# The Mott–Hubbard to charge-transfer crossover of the DFT+U gap

**Problem.** An oxide has a filled ligand band and a partly filled $d$ shell, with no hybridisation between them. Derive the DFT+U band gap as a function of $U$. Locate the value of $U$ at which the gap changes character, and find the slope on each side. Relate the result to the Zaanen–Sawatzky–Allen classification, and evaluate it for a model with the electron count of LaTiO₃.

## 1. Premises and conventions

**P1 (basis).** The crystal is periodic, with $M$ cells, one metal site $I$ per cell and fixed nuclei. The one-electron space is spanned by orthonormal $d$ spin-orbitals $|Ii\rangle$ and by ligand orbitals orthogonal to them; the model contains no other states. The index $i$ includes spin. The electrons form a Slater determinant with one-particle density matrix $\rho$. The occupation matrix and the $d$ electron number of site $I$ are

$$n^I_{ij}=\langle Ii|\rho|Ij\rangle,\qquad N_I=\mathrm{Tr}\,n^I .$$

**P2 (functional).** The energy is

$$E[\rho]=\mathrm{Tr}(H_0\rho)+E_U .$$

Here $H_0$ is the Kohn–Sham Hamiltonian of the underlying density functional, held fixed. The correction $E_U$ is the Hartree–Fock energy of an on-site repulsion $U$, equal for every pair of $d$ spin-orbitals, minus the double-counting term $\tfrac12U\sum_I N_I(N_I-1)$. There is no separate Hund exchange parameter.

**P3 (no hybridisation).** The $d$ spin-orbitals of each site are divided, in the same way in every cell, into a set A with $m$ members and a set B with the rest. Both sets have at least one member. Let $P_A$, $P_B$ and $P_L$ project on all A orbitals, all B orbitals and all ligand orbitals. The operator $H_0$ has no matrix elements between different ones of these three subspaces, so it commutes with each projector.

**P4 (bands).** In each of the subspaces A and B, the spectrum of $H_0$ extends from $\varepsilon_d-W/2$ to $\varepsilon_d+W/2$, so that $W$ is the full $d$ bandwidth. The ligand band has full width $W_p$, and its top lies at $\varepsilon_d-D$ with $D>0$. Its centre is therefore

$$\varepsilon_p=\varepsilon_d-D-\frac{W_p}{2}.$$

The quantities $\varepsilon_d$, $W$, $W_p$ and $D$ stay fixed when $U$ is varied. For finite $M$, the allowed wave vectors are taken to include those of the band edges.

**P5 (filling).** The number of electrons is that which fills the ligand band and places $m$ electrons on each metal site. The state studied is the ordered state in which the ligand and A subspaces are full and the B subspace is empty.

**Conventions.** The gap $E_g$ is the lowest empty eigenvalue minus the highest occupied eigenvalue of the DFT+U Hamiltonian. A state is called a self-consistent insulator if it makes $E[\rho]$ stationary and has $E_g>0$. The gap is of *Mott–Hubbard* type if both of its edges are $d$ states. It is of *charge-transfer* type if the occupied edge is a ligand state and the empty edge is a $d$ state.

## 2. The Hubbard energy and its potential

**Step 1: the energy.** The repulsion on one site is $\tfrac12U\sum_{i\ne j}\hat n_i\hat n_j$, where $\hat n_i$ is the number operator of spin-orbital $i$. For a Slater determinant, Wick's theorem gives, for $i\ne j$,

$$\langle\hat n_i\hat n_j\rangle=n_{ii}n_{jj}-n_{ij}n_{ji}.$$

The right-hand side vanishes for $i=j$, so its sum may be extended over all $i$ and $j$. The Hartree–Fock energy of site $I$ is then

$$\frac U2\left[N_I^2-\mathrm{Tr}\,(n^I)^2\right].$$

Subtracting $\tfrac12U(N_I^2-N_I)$ cancels the term in $N_I^2$. Summing over the sites leaves

$$E_U=\frac U2\sum_I\mathrm{Tr}\left[n^I-(n^I)^2\right].\tag{1}$$

**Step 2: the potential.** Let $\rho$ change by $\delta\rho$, so that $n^I$ changes by $\delta n^I$. The cyclic property of the trace gives $\delta\,\mathrm{Tr}\,n^2=2\,\mathrm{Tr}(n\,\delta n)$ to first order. Hence

$$\delta E_U=\sum_I\mathrm{Tr}\left[U\left(\tfrac12-n^I\right)\delta n^I\right].$$

By P1, $\delta n^I_{ji}=\langle Ij|\delta\rho|Ii\rangle$. The total variation is therefore $\delta E=\mathrm{Tr}(H\,\delta\rho)$, with

$$H=H_0+V_U,\qquad V_U=U\sum_I\sum_{ij}|Ii\rangle\left(\tfrac12\delta_{ij}-n^I_{ij}\right)\langle Ij| .\tag{2}$$

An eigenvector of $n^I$ with occupation $f$ thus feels the potential $U(\tfrac12-f)$. This equals $-U/2$ for a full orbital and $+U/2$ for an empty one. Ligand orbitals are orthogonal to every $|Ii\rangle$, so $V_U$ gives zero when applied to them.

**Step 3: stationarity.** A variation that keeps the state a Slater determinant with the same electron number is a unitary rotation of the orbitals. To first order it reads $\delta\rho=[X,\rho]$, with $X$ anti-Hermitian. Then

$$\delta E=\mathrm{Tr}\big(H[X,\rho]\big)=\mathrm{Tr}\big(X[\rho,H]\big).$$

The energy is stationary if $\rho$ commutes with the Hamiltonian (2) built from that same $\rho$.

## 3. The ordered solution and its bands

**Step 4: the Hamiltonian.** By P5 the density matrix is

$$\rho=P_L+P_A .$$

Each $n^I$ is then diagonal, with entries 1 on set A and 0 on set B. Inserting these occupations in (2) gives

$$H=H_0-\frac U2P_A+\frac U2P_B .\tag{3}$$

By P3, $H_0$ commutes with the three projectors, and these commute with one another. Hence $[\rho,H]=0$, and the state is stationary by Step 3.

This $\rho$ does not contain $U$. The electron density, and with it any potential that is a functional of the density, is the same for all $U$. Holding $H_0$ fixed in P2 is therefore consistent with the solution. Moreover $(n^I)^2=n^I$, so that $E_U=0$ by (1), and the total energy of the ordered state is independent of $U$.

**Step 5: the bands.** Within each subspace, (3) differs from $H_0$ by a constant. The eigenvectors are unchanged, and each band moves rigidly and keeps its width. The A band becomes the lower Hubbard band and the B band becomes the upper Hubbard band.

| Band | Filling | Centre | Bottom | Top |
|---|---|---|---|---|
| Upper Hubbard (B) | empty | $\varepsilon_d+U/2$ | $\varepsilon_d+(U-W)/2$ | $\varepsilon_d+(U+W)/2$ |
| Lower Hubbard (A) | full | $\varepsilon_d-U/2$ | $\varepsilon_d-(U+W)/2$ | $\varepsilon_d-(U-W)/2$ |
| Ligand | full | $\varepsilon_p$ | $\varepsilon_d-D-W_p$ | $\varepsilon_d-D$ |

## 4. The gap and the crossover

**Step 6: the band edges.** The lowest empty level is the bottom of the upper Hubbard band:

$$E_c=\varepsilon_d+\frac{U-W}{2}.$$

There are two filled bands, and the highest occupied level is the higher of their two tops:

$$E_v=\max\left(\varepsilon_d-\frac{U-W}{2},\;\varepsilon_d-D\right).$$

For real numbers, $c-\max(a,b)=\min(c-a,\,c-b)$. The gap $E_c-E_v$ is therefore the smaller of the two distances

$$E_{\mathrm{MH}}=U-W,\qquad E_{\mathrm{CT}}=D+\frac U2-\frac W2 ,$$

that is,

$$\boxed{E_g=\min\left(U-W,\;D+\frac U2-\frac W2\right)}\tag{4}$$

**Step 7: the insulating range.** For $U>W$ the first entry of (4) is positive. The second entry is $D+(U-W)/2$, which is then positive as well because $D>0$. Every occupied level lies below every empty level, and the ordered state is a self-consistent insulator.

At $U=W$ the two Hubbard bands touch. For $U<W$ the top of the full A band lies above the bottom of the empty B band, so the filling of P5 does not occupy the lowest levels and is not an insulating solution. Equation (4) thus gives the gap under P1–P5 for $U>W$.

**Step 8: the crossover.** The difference between the two entries of (4) is

$$E_{\mathrm{MH}}-E_{\mathrm{CT}}=\frac{U-(2D+W)}{2}.\tag{5}$$

It increases with $U$ and changes sign once, at

$$\boxed{U_c=2D+W}\tag{6}$$

At this value the top of the lower Hubbard band, $\varepsilon_d-(U_c-W)/2$, coincides with the ligand band top $\varepsilon_d-D$. Since $D>0$, the crossover lies inside the insulating range. The gap there is

$$E_g(U_c)=U_c-W=2D ,$$

which is independent of both bandwidths. The two branches are

$$E_g=\begin{cases}U-W, & W<U<U_c\quad\text{(Mott–Hubbard)},\\[4pt] 2D+\tfrac12(U-U_c), & U>U_c\quad\text{(charge transfer)}.\end{cases}\tag{7}$$

With $\min(a,b)=\tfrac12(a+b)-\tfrac12|a-b|$ and (5), they combine into

$$E_g=\frac34(U-W)+\frac D2-\frac14\,|U-U_c| .$$

The gap is continuous, and the last term gives it a kink at $U_c$.

**Step 9: the slopes.** Differentiating (7) gives

$$\boxed{\frac{dE_g}{dU}=1\ \ \text{for } W<U<U_c,\qquad \frac{dE_g}{dU}=\frac12\ \ \text{for } U>U_c}\tag{8}$$

The Hellmann–Feynman theorem assigns these slopes to the individual band edges. The projectors in (3) do not depend on $U$, so $\partial H/\partial U=\tfrac12(P_B-P_A)$. A normalised eigenstate $\psi$ lying in one of the three subspaces therefore moves at the rate

$$\frac{d\varepsilon_\psi}{dU}=\frac12\langle\psi|P_B|\psi\rangle-\frac12\langle\psi|P_A|\psi\rangle .$$

The rate is $+\tfrac12$ for a B state, $-\tfrac12$ for an A state and 0 for a ligand state. Below $U_c$ the empty edge rises and the occupied edge falls, and each contributes $\tfrac12$ to the slope of the gap. Above $U_c$ the occupied edge is a ligand state and stays fixed, which leaves the contribution $\tfrac12$ of the empty edge.

**Step 10: the value of $U$ for a prescribed gap.** By (8) the gap increases strictly with $U$, so each prescribed gap $G>0$ belongs to a single value of $U$. The condition $E_g\ge G$ requires both entries of (4) to be at least $G$. This means $U\ge G+W$ and $U\ge 2(G-D)+W$. The smallest $U$ that satisfies both gives $E_g=G$:

$$U(G)=\max\big(G+W,\;2(G-D)+W\big).\tag{9}$$

The first entry is the larger one for $G<2D$. Within the model, a gap below $2D$ is therefore of Mott–Hubbard type, and a gap above $2D$ is of charge-transfer type.

## 5. The same gap from total energies

**Step 11: adding and removing an electron.** Let $E_0$ be the energy of the ordered state. Let $E_+$ and $E_-$ be the energies of the determinants with one band-edge Bloch state added or removed, all other orbitals being unchanged.

A normalised Bloch state of subspace A or B has weight $1/M$ on each site. Its contribution to $n^I$ is a matrix $q$ of rank one, with

$$\mathrm{Tr}\,q=\frac1M,\qquad \mathrm{Tr}\,q^2=\frac1{M^2}.$$

Write $n$ for the occupation matrix of the ordered state, for which $n^2=n$. For an electron added to B, $nq=qn=0$, and so

$$(n+q)-(n+q)^2=q-q^2 .$$

For an electron removed from A, $nq=qn=q$, and so

$$(n-q)-(n-q)^2=-q+2q-q^2=q-q^2 .$$

In either case, summing (1) over the $M$ sites gives

$$E_U=\frac U2\,M\left(\frac1M-\frac1{M^2}\right)=\frac U2\left(1-\frac1M\right).$$

Removing a ligand electron leaves every $n^I$ unchanged, and $E_U$ remains zero.

**Step 12: the energy differences.** The term $\mathrm{Tr}(H_0\rho)$ changes by the eigenvalue of $H_0$ of the state added, or by minus that of the state removed. Addition at the bottom of B gives

$$E_+-E_0=\varepsilon_d-\frac W2+\frac U2\left(1-\frac1M\right).$$

Removal from the top of A, or from the top of the ligand band, gives

$$E_-^{A}-E_0=-\varepsilon_d-\frac W2+\frac U2\left(1-\frac1M\right),\qquad E_-^{L}-E_0=-\varepsilon_d+D .$$

Adding each removal energy to the addition energy yields

$$E_++E_-^{A}-2E_0=E_{\mathrm{MH}}-\frac UM,\qquad E_++E_-^{L}-2E_0=E_{\mathrm{CT}}-\frac U{2M}.$$

For $M\to\infty$ the smaller of these two energies tends to (4). In the infinite crystal, the eigenvalue gap thus equals the total-energy gap for adding and removing electrons in Bloch states.

## 6. Relation to the Zaanen–Sawatzky–Allen classification

**Step 13: the two ionic energies.** The classification compares the costs of two excitations of an ionic configuration $d^m$. The first moves an electron between two metal sites, $d^md^m\to d^{m-1}d^{m+1}$. The second moves an electron from the centre of the ligand band to a metal site, $d^m\to d^{m+1}\underline L$, where $\underline L$ is a ligand hole. The cost of the second is the charge-transfer energy $\Delta$.

An isolated site with bare level $\varepsilon_0$ and the repulsion of P2 has the energy

$$\mathcal E(m)=m\,\varepsilon_0+\frac U2\,m(m-1).$$

Its removal and addition levels are

$$\mathcal E(m)-\mathcal E(m-1)=\varepsilon_0+(m-1)U,\qquad \mathcal E(m+1)-\mathcal E(m)=\varepsilon_0+mU .$$

Their difference, which is the cost of the first excitation, is $U$. Identify their midpoint with the unshifted $d$ level:

$$\varepsilon_d=\varepsilon_0+\left(m-\tfrac12\right)U .$$

The two levels then become $\varepsilon_d\mp U/2$, the centres of the Hubbard bands in Step 5. The second excitation takes an electron from $\varepsilon_p$ to the addition level, so $\Delta$ is measured to the centre of the *upper* Hubbard band:

$$\Delta=\varepsilon_d+\frac U2-\varepsilon_p=D+\frac{W_p}{2}+\frac U2 .\tag{10}$$

**Step 14: the gap in terms of $U$ and $\Delta$.** Equation (10) gives $D+U/2=\Delta-W_p/2$. Substituting this in (4),

$$E_g=\min\left(U-W,\;\Delta-\frac{W+W_p}{2}\right).\tag{11}$$

Each entry is an ionic excitation energy, reduced by the half-widths of the two bands that receive the electron and the hole. The entries are equal on the line

$$U=\Delta+\frac{W-W_p}{2}.\tag{12}$$

For equal bandwidths, including the limit of zero widths, the gap is of Mott–Hubbard type for $U<\Delta$ and of charge-transfer type for $U>\Delta$. This is the Zaanen–Sawatzky–Allen criterion. For unequal widths the boundary is displaced by the last term of (12). By (10), the equality $U=\Delta$ holds at $U=2D+W_p$, which differs from $U_c$ by $W_p-W$.

**Step 15: the path of a scan in $U$.** At fixed $\Delta$, the charge-transfer entry of (11) does not depend on $U$. In P4, however, the fixed quantity is $D$, and (10) gives $d\Delta/dU=\tfrac12$. A scan in $U$ therefore follows a straight line of slope $\tfrac12$ in the $(U,\Delta)$ plane. Inserting (10) in (12) shows that this line meets the boundary at $U=2D+W$, in agreement with (6). The slope $\tfrac12$ of the charge-transfer gap is the rate at which $\Delta$ grows along this path.

**Step 16: the role of the double counting.** Replace the double-counting term of P2 by $\tfrac12U\sum_IN_I(N_I-2x)$, with $0<x<1$; P2 is the case $x=\tfrac12$. Steps 1 and 2 then give the potential $U(x-n^I)$. The Hubbard bands are centred at $\varepsilon_d-(1-x)U$ and $\varepsilon_d+xU$, and Step 6 gives

$$E_g=\min\left(U-W,\;D+xU-\frac W2\right),$$

provided both entries are positive. The entries are equal at

$$U=\frac{D+W/2}{1-x}.$$

The Mott–Hubbard slope is 1 for every $x$, because a common shift of all $d$ levels cancels from a $d$–$d$ gap. The charge-transfer slope is $x$. The value $\tfrac12$ in (8) and the position (6) of the crossover are thus consequences of the double counting chosen in P2.

## 7. Numerical illustration: a $d^1$ model of the LaTiO₃ type

**Model.** Assign the formal charges La³⁺ and O²⁻. Neutrality of LaTiO₃ then requires Ti³⁺, which has the configuration $d^1$, so $m=1$. Take a simple cubic lattice of metal sites with spacing $a$, and keep the three orbitals $d_{xy}$, $d_{yz}$ and $d_{zx}$ with both spins. Let each orbital hop with amplitude $-t$ to the same orbital on the four nearest sites in its own plane. The bands of $H_0$ are

$$\varepsilon_{\mu\nu}(\mathbf k)=\varepsilon_d-2t\left(\cos k_\mu a+\cos k_\nu a\right),\qquad \mu\nu=xy,\ yz,\ zx .$$

Each band extends from $\varepsilon_d-4t$ to $\varepsilon_d+4t$, so $W=8t$. Choose the spin-up $d_{xy}$ orbital as set A and the other five spin-orbitals as set B. The hopping conserves orbital and spin, and no coupling to the ligand band is included, so P3 and P4 hold.

The assumed parameters are $t$ = 0.25 eV, $D$ = 3 eV and $W_p$ = 5 eV. The lattice and the ordered state are assumptions as well, so the results below are those of the model and not properties of the material.

**Crossover.** The bandwidth is $W$ = 2.0 eV, and the gap opens when $U$ exceeds this value. By (6) the crossover lies at $U_c$ = 8.0 eV, where the gap is $2D$ = 6.0 eV. Equations (4) and (10) give the following values, all in eV.

| $U$ | $\Delta$ | $E_{\mathrm{MH}}$ | $E_{\mathrm{CT}}$ | $E_g$ | Type of gap |
|---|---|---|---|---|---|
| 3.0 | 7.0 | 1.0 | 3.5 | 1.0 | Mott–Hubbard |
| 5.0 | 8.0 | 3.0 | 4.5 | 3.0 | Mott–Hubbard |
| 8.0 | 9.5 | 6.0 | 6.0 | 6.0 | crossover |
| 10.0 | 10.5 | 8.0 | 7.0 | 7.0 | charge transfer |
| 12.0 | 11.5 | 10.0 | 8.0 | 8.0 | charge transfer |

**Slopes.** The first two rows give a slope of 1.00, and the last two rows give 0.50, as (8) requires. Continuing the Mott–Hubbard line to $U$ = 12 eV would overestimate the gap by $(U-U_c)/2$ = 2.0 eV.

The plot below shows the gap (4) against $U$ for $W$ = 2.0 eV and $D$ = 3 eV, with each of its two branches continued past the crossover, where it is no longer the smaller one. The gap opens at $U=W$ and rises along $E_{\mathrm{MH}}$ with slope 1 until it reaches $2D$ = 6.0 eV at $U_c$ = 8.0 eV. There it has a kink and continues along $E_{\mathrm{CT}}$ with slope $\tfrac12$.

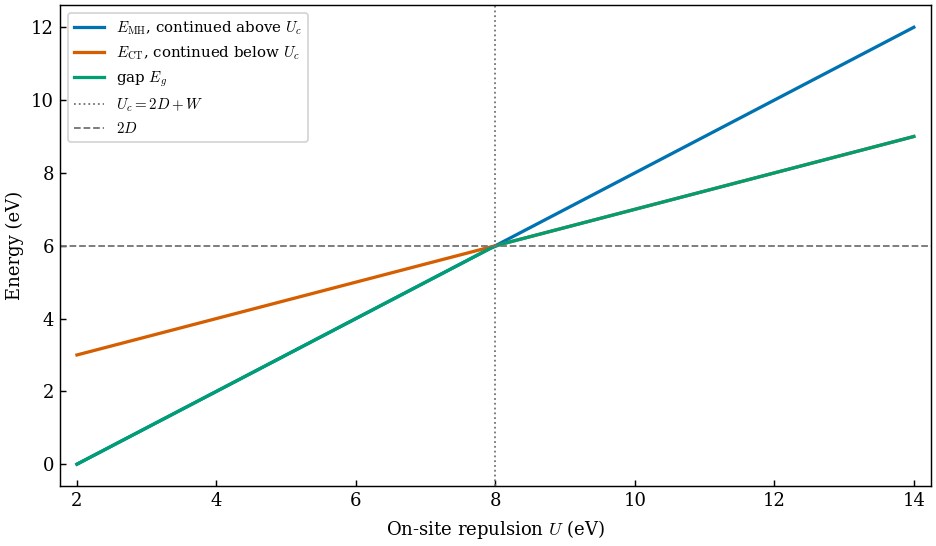

**Classification.** At $U$ = 10 eV the gap is of charge-transfer type although $U<\Delta$. This follows from (12), since the ligand band of the model is wider than the $d$ band. The equal-width criterion $U=\Delta$ would place the boundary at 11.0 eV, which is $W_p-W$ = 3.0 eV above the crossover.

**Prescribed gap.** By (9), a prescribed gap of $G$ = 0.5 eV requires $U$ = 2.5 eV. This gap is smaller than $2D$, so it is of Mott–Hubbard type, and the top of the lower Hubbard band lies $D-G/2$ = 2.75 eV above the top of the ligand band.